The London formula and the response of three coupled spins to a change in exchange

Premises and result

Let N electrons, three or four in number, occupy N real, normalised orbitals, one electron in each. The Hamiltonian H is spin-free and symmetric in the electrons. With the product Φ = φ₁(r₁)φ₂(r₂)…, define the Coulomb energy Q = ⟨Φ|H|Φ⟩ and the exchange integrals Jᵢⱼ = ⟨Φ|H|Φᵢⱼ⟩, where Φᵢⱼ is Φ with electrons i and j interchanged. Neglect of overlap here means two premises: overlaps between different orbitals are dropped from the norm, and matrix elements of H are dropped for permutations that move more than two electrons. The Jᵢⱼ are treated as parameters of either sign.

The energies are then the eigenvalues of the spin Hamiltonian

Hₛ = Q − Σ JᵢⱼPᵢⱼ,   (1)

where the sum runs over pairs and Pᵢⱼ = 1/2 + 2sᵢ·sⱼ interchanges two spins (spins in units of ħ). An isolated pair has its singlet at Q + J and its triplet at Q − J, so negative J favours the singlet. Define

Δ(x, y, z) = √{[(x − y)² + (y − z)² + (z − x)²]/2}.   (2)

Three electrons have one quartet and two doublets, the latter given by the London formula:

E(quartet) = Q − J₁₂ − J₂₃ − J₁₃,
E(doublets) = Q ± Δ(J₁₂, J₂₃, J₁₃).   (3)

Four electrons have two singlets:

E(singlets) = Q ± Δ(J₁₂ + J₃₄, J₁₃ + J₂₄, J₁₄ + J₂₃).   (4)

Four rules, proved below with these formulas, allow responses to be predicted.

(a) On the quartet every Pᵢⱼ equals +1.
(b) On the two doublets each Pᵢⱼ has the eigenvalues −1 (pair singlet) and +1 (pair triplet).
(c) On the doublets P₁₂ + P₂₃ + P₁₃ = 0.
(d) On the four-electron singlets P₃₄ = P₁₂, P₂₄ = P₁₃ and P₁₄ = P₂₃, and rules (b) and (c) hold there too.

The question

A model semiconductor device has three quantum dots in a triangle, each with one orbital and one electron. Initially all three exchange integrals equal −κ, with an assumed κ = 0.1 meV. How does the spectrum respond when couplings change by δ = 0.02 meV?

Strengthening a bond by δ means Jᵢⱼ → Jᵢⱼ − δ, which adds δPᵢⱼ to Hₛ. We follow two spacings, from which Q cancels: the doublet splitting D and the gap G from the lower doublet to the quartet,

D = 2Δ,   G = Δ − (J₁₂ + J₂₃ + J₁₃).   (5)

For negative Jᵢⱼ, G is positive and the lower doublet is the ground level. Initially D = 0 and G = 3κ.

A magnetic field B is taken to add gμBSz, with μ the Bohr magneton, Sz the total spin along the field and an assumed g = 2, and to leave the Jᵢⱼ unchanged. The lowest quartet component then falls by (3/2)gμB and the lowest doublet component by gμB/2. The ground state therefore becomes fully polarised at

B* = G/(gμ).   (6)

Change 1: all three bonds are strengthened

Reasoning. The added term is δ(P₁₂ + P₂₃ + P₁₃). It raises the quartet by 3δ and, by rule (c), leaves the doublets in place.

Calculation. All differences in (2) remain zero, so D = 0 and G = 3(κ + δ).

Change 2: bond 12 is strengthened

Reasoning. The term δP₁₂ raises the quartet by δ. It lowers the doublet in which spins 1 and 2 form a singlet by δ and raises the other by δ. Both D and G should grow by 2δ.

Calculation. The differences in (2) have magnitudes δ, 0 and δ. Hence Δ = δ, D = 2δ and G = 3κ + 2δ.

Change 3: bond 12 is weakened

Reasoning. The term is now −δP₁₂, so the lower doublet is the one with spins 1 and 2 in a triplet. It has P₁₂ = +1, as the quartet does, and both fall by δ. The doublets should split while G stays fixed.

Calculation. Again Δ = δ, so D = 2δ and G = δ + (3κ − δ) = 3κ. Opposite changes of one bond thus give equal splittings but different ground states and different gaps.

Change 4: coupling is transferred from bond 23 to bond 12

Reasoning. The term δ(P₁₂ − P₂₃) vanishes on the quartet and is traceless on the doublets. One doublet falls as far as the other rises, so G should grow. The growth must be less than 2δ: that value would need a state with P₁₂ = −1 and P₂₃ = +1, for which rule (c) would give the impossible eigenvalue P₁₃ = 0.

Calculation. The differences have magnitudes 2δ, δ and δ. Hence Δ = √3 δ, D = 2√3 δ and G = 3κ + √3 δ.

Change 5: after change 2, bond 23 is strengthened by η

Reasoning. The lower doublet is an eigenstate of P₁₂ with eigenvalue −1. Since P₁₃ = P₁₂P₂₃P₁₂, the expectation values of P₂₃ and P₁₃ in it are equal, and rule (c) makes each 1/2. To first order in η the lower doublet rises by η/2, the upper one falls by η/2 and the quartet rises by η. Thus D should shrink by η and G grow by η/2.

Calculation. Equation (2) gives

Δ = √(δ² − δη + η²) = √[3δ²/4 + (η − δ/2)²],

and G = 3κ + δ + η + Δ. At η = 0 the slopes are dD/dη = −1 and dG/dη = 1/2, as predicted. The splitting reaches its minimum √3 δ at η = δ/2 and returns to 2δ at η = δ. At the minimum it has fallen by 0.00536 meV, less than the first-order estimate of 0.0100 meV.

Both spacings bend upward from their first-order lines, as the plot of D and G − 3κ against η at fixed δ = 0.02 meV shows. The curves start together at 2δ, but D turns round at η = δ/2 = 0.010 meV, whereas G keeps growing. The first-order reasoning thus gives the right trend for G throughout, but for D only below η = δ/2.

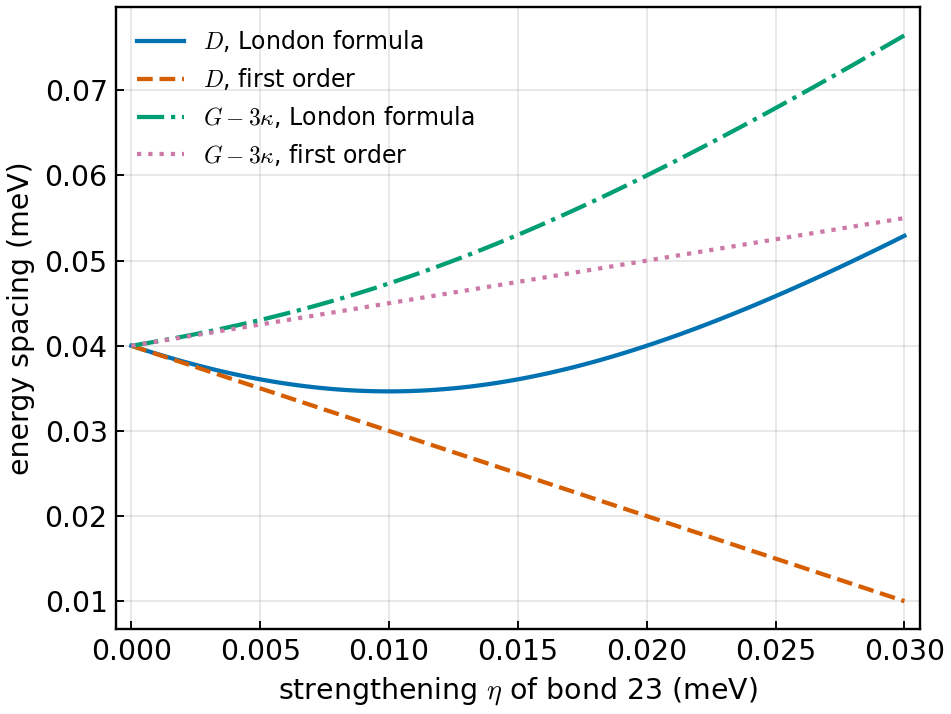

Values for the model

Case | D (meV) | G (meV) | B* (T)
Initial triangle | 0 | 0.300 | 2.59
Change 1 | 0 | 0.360 | 3.11
Change 2 | 0.0400 | 0.340 | 2.94
Change 3 | 0.0400 | 0.300 | 2.59
Change 4 | 0.0693 | 0.335 | 2.89
Change 5, η = δ/2 | 0.0346 | 0.347 | 3.00

Change 6: after change 2, a fourth singly occupied dot is attached

Reasoning. With the fourth spin uncoupled, the two singlets are split by 2δ = 0.0400 meV. Let each new bond have the exchange integral −λ, with λ = 0.01 meV. By rule (d), a bond to dot 3 acts like a further strengthening of bond 12 and should widen the splitting. Equal bonds to dots 1 and 2 add λ(P₂₃ + P₁₃) = −λP₁₂ instead and should narrow it for λ < δ.

Calculation. With the bond to dot 3, the arguments in (4) are −(κ + δ + λ), −κ and −κ. The splitting is 2(δ + λ) = 0.0600 meV. With bonds to dots 1 and 2, they are −(κ + δ), −(κ + λ) and −(κ + λ). The splitting is 2|δ − λ| = 0.0200 meV, and it closes at λ = δ.

Proof

For a spin function χ, form the antisymmetric state Ψ = Σ sgn(P)(PΦ)(Pχ)/√(N!), summed over all permutations P. Because H commutes with permutations, two such states have the matrix element

⟨Ψ′|H|Ψ⟩ = Σ sgn(P)⟨Φ|H|PΦ⟩⟨χ′|Pχ⟩.

The premises retain the identity and the transpositions, whose sign is −1, and reduce ⟨Ψ′|Ψ⟩ to ⟨χ′|χ⟩. This gives (1).

Write α and β for spin up and down. The quartet consists of ααα and the states obtained from it by the total lowering operator. All are symmetric, which proves rule (a) and the quartet energy.

Since Hₛ commutes with the total spin, it suffices to treat the doublets at Sz = 1/2. An orthonormal basis is

u = (αβα − βαα)/√2,   v = (2ααβ − αβα − βαα)/√6.

Interchanging spins in these functions gives the matrices, listed by rows,

P₁₂ = [(−1, 0), (0, 1)],
P₂₃ = [(1/2, √3/2), (√3/2, −1/2)],
P₁₃ = [(1/2, −√3/2), (−√3/2, −1/2)].

Each is traceless with unit square, and their sum is zero, which proves rules (b) and (c). It follows that Hₛ − Q = [(p, q), (q, −p)], with

p = J₁₂ − (J₂₃ + J₁₃)/2,   q = (√3/2)(J₁₃ − J₂₃).

The eigenvalues are ±√(p² + q²), and

p² + q² = J₁₂² + J₂₃² + J₁₃² − J₁₂J₂₃ − J₂₃J₁₃ − J₁₃J₁₂ = Δ²,

which completes (3).

Coupling a fourth spin to the quartet gives total spin 1 or 2, while each doublet gives total spin 0 or 1. There are thus two singlets, one from each doublet, and P₁₂, P₂₃ and P₁₃ act on them through the same three matrices.

A singlet χ obeys (s₁ + s₂)χ = −(s₃ + s₄)χ. The two pair spins commute, so (s₁ + s₂)²χ = (s₃ + s₄)²χ. Since Pᵢⱼ = (sᵢ + sⱼ)² − 1, this means P₁₂χ = P₃₄χ. The other two pairings follow by relabelling, which proves rule (d). On the singlets, (1) therefore becomes

Hₛ = Q − (J₁₂ + J₃₄)P₁₂ − (J₁₄ + J₂₃)P₂₃ − (J₁₃ + J₂₄)P₁₃.

This is the doublet problem with each exchange integral replaced by a sum of two. As Δ is symmetric in its arguments, the eigenvalues are those of (4).